Dear colleague,

Your record of one shrinking Ag adatom island on Ag(111) at 300 K determines two parameters of its decay. The readings are made up for this exercise and rounded as data are.

| Reading | 1 | check | 2 | check | 3 |
|---|---|---|---|---|---|
| Time $t$ (s) | 0 | 30000 | 60000 | 90000 | 120000 |
| Area $A$ (nm²) | 3000 | 2460 | 1870 | 1230 | 500 |

The island is centred on a circular terrace of radius $R$ = 200 ± 10 nm. Each area has a standard error of 10 nm². I take all these errors as independent and the times as error-free.

**Model**

Take a circular island with $A=\pi r^2$, isotropic line tension $\beta$ and area $\Omega$ per atom, without deposition or desorption. Adatoms form a dilute gas on the surrounding terrace, with diffusion coefficient $D$. Their density $n(\rho)$ at distance $\rho$ from the centre is taken as stationary at each $r$. The terrace boundary is a sink that holds $n(R)$ at $n_0$, the equilibrium density of a straight step.

The edge energy $2\pi r\beta$ raises the chemical potential by $\Omega\beta/r$ per atom. The density in equilibrium with the island is therefore $n_0e^{\ell/r}$, with $\ell=\beta\Omega/k_BT$ (Gibbs–Thomson relation). With an attachment coefficient $\kappa$, the net atom current $I$ leaving the edge and the solution of Laplace's equation are

$$I=2\pi r\kappa\,[n_0e^{\ell/r}-n(r)],\qquad n(\rho)=n_0+\frac{I}{2\pi D}\ln\frac R\rho .$$

Eliminating $n(r)$ and using $dA/dt=-\Omega I$ gives

$$\frac{dA}{dt}=-\frac{2\pi P}{(x+\lambda)\,g},\qquad g=\frac{\ell/r}{e^{\ell/r}-1},\tag{1}$$

where $x=rL$ and $L=\ln(R/r)$. The unknowns are $P=\Omega\ell Dn_0$ and $\lambda=D/\kappa$. The lengths $x$ and $\lambda$ measure the resistances of diffusion and attachment, which add in series.

**Decay laws**

For small curvature, $r\gg\ell$, I set $g=1$. Integration gives

$$H+\lambda A=2\pi P\,(t_0-t),\qquad H=\int_0^A x\,dA'=\frac{2\pi}{3}r^3\left(L+\frac13\right),\tag{2}$$

with $t_0$ the extrapolated time of disappearance. The two limits are

$$A=\frac{2\pi P}{\lambda}(t_0-t)\quad(\lambda\gg x),\qquad A=\pi\left[\frac{3P\,(t_0-t)}{L+1/3}\right]^{2/3}\quad(\lambda\ll x).$$

Attachment-limited decay is thus linear in time, and diffusion-limited decay follows a 2/3 power apart from the logarithm. That logarithm raises the local exponent: for $\lambda=0$,

$$\frac{d\ln A}{d\ln(t_0-t)}=\frac{H}{Ax}=\frac23\left(1+\frac1{3L}\right),$$

which runs from 0.79 to 0.75 over your areas. A fitted exponent above 2/3 therefore does not by itself show an attachment resistance.

**Inversion**

Write (2) for readings $i=1,2,3$ and define

$$c=(t_2-t_3,\;t_3-t_1,\;t_1-t_2),\qquad b=(A_2-A_3,\;A_3-A_1,\;A_1-A_2).$$

Then $\sum c_i=\sum c_it_i=0$, $\sum b_i=\sum b_iA_i=0$, and $\Delta\equiv\sum c_iA_i=-\sum b_it_i$. Summing the three equations with weights $c_i$, and then with $b_i$, isolates the unknowns:

$$\lambda=-\frac{\sum c_iH_i}{\Delta},\qquad P=\frac{\sum b_iH_i}{2\pi\Delta}.\tag{3}$$

Here $\Delta/(t_3-t_1)$ is the height of reading 2 above the chord joining readings 1 and 3. It is 120 ± 12 nm², whereas the linear law requires zero: a discrepancy of 9.8 standard errors.

Equations (3) and (2) yield $\lambda$ = 3.3 nm, $P$ = 0.174 nm³/s and $t_0$ = 1.33 × 10⁵ s. For the two unused readings, (2) predicts 2450 and 1240 nm². Each lies within twice your area error of the recorded value.

**Propagation of errors**

Vary (2) to first order, using $\partial H/\partial A=x$ and $R\,\partial H/\partial R=2\pi r^3/3$:

$$\varepsilon_i+A_i\,\delta\lambda=2\pi(t_0-t_i)\,\delta P+2\pi P\,\delta t_0,\qquad \varepsilon_i=(x_i+\lambda)\,\delta A_i+\frac{2\pi}{3}r_i^3\,\frac{\delta R}{R}.$$

The same weights give

$$\delta\lambda=-\frac{\sum c_i\varepsilon_i}{\Delta},\qquad \delta P=\frac{\sum b_i\varepsilon_i}{2\pi\Delta}.$$

Both errors have $\Delta$ in the denominator: it is the bending of $A(t)$ that separates the two parameters. Raising each datum by one standard error produces these shifts:

| Datum | $\delta\lambda$ (nm) | $\delta P/P$ (%) |
|---|---|---|
| $A_1$ | 2.5 | 5.3 |
| $A_2$ | -4.6 | -8.7 |
| $A_3$ | 1.6 | 2.7 |
| $R$ | 1.1 | 4.3 |

The middle area contributes most to both. Adding in quadrature gives

**$\lambda$ = 3.3 ± 5.6 nm and $P$ = 0.174 ± 0.020 nm³/s.**

The correlation coefficient, the sum of the four products $\delta\lambda\,\delta P$ divided by both standard errors, is 0.98.

Over your record $x$ falls from 57.7 to 34.9 nm. Even two standard errors above its estimate, $\lambda$ is 14 nm, so diffusion is the larger resistance throughout. Since $\lambda$ is compatible with zero, the data put no upper bound on $\kappa$.

The figure compares your three intermediate readings with (2) for $\lambda=0$, for the estimate of 3.3 nm and for 14 nm, all as heights above the chord joining readings 1 and 3. Each curve has $R$ = 200 nm, with $P$ and $t_0$ chosen so that it passes through those two readings. The readings lie far above the linear law of pure attachment control, whereas the diffusion limit differs from the estimated curve by less than your area error of 10 nm².

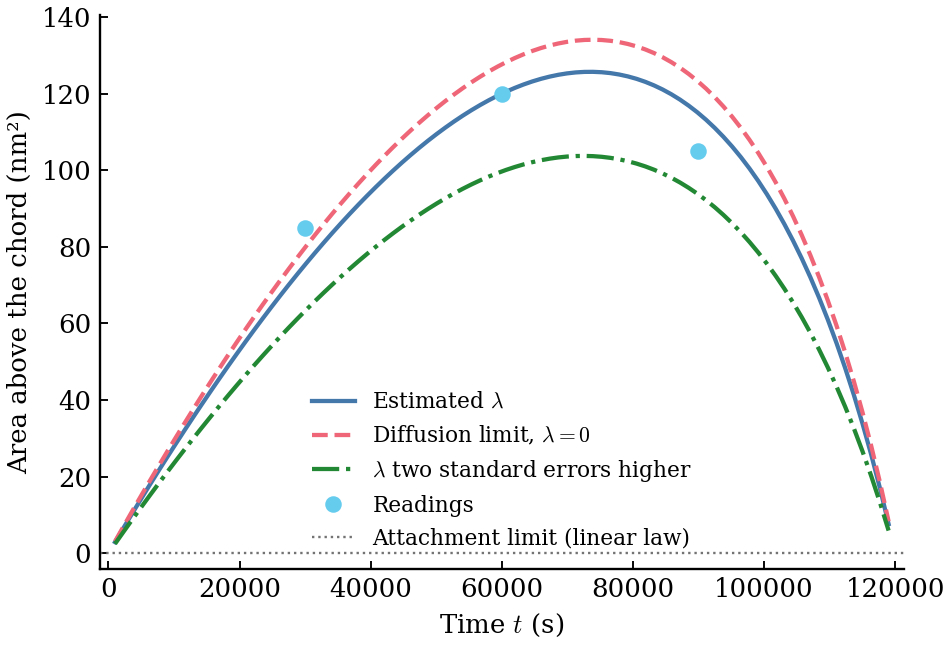

**Effect of setting $g=1$**

In (2), $\beta$ and $Dn_0$ enter through their product in $P$, so separating them needs further input. For a model with assumed values $\beta$ = 0.75 eV/nm and $\Omega$ = 0.07 nm², $\ell$ is 2.03 nm, and $\ell/r$ reaches 0.16 at reading 3.

Integrating (1) with $g$ retained leads again to (3), with $A_i$ and $H_i$ replaced, also in $b$ and $\Delta$, by $\int_{A_3}^{A_i}g\,dA$ and $\int_{A_3}^{A_i}xg\,dA$. For this model the results are $\lambda$ = 8.6 nm, $P$ = 0.183 nm³/s and $Dn_0=P/\Omega\ell$ = 1.3 s⁻¹. The estimate of $\lambda$ stays below the smallest $x$, but it moves by 0.95 times its standard error above. If you tighten the area errors to resolve $\lambda$, you should therefore invert (1) with $g$ retained.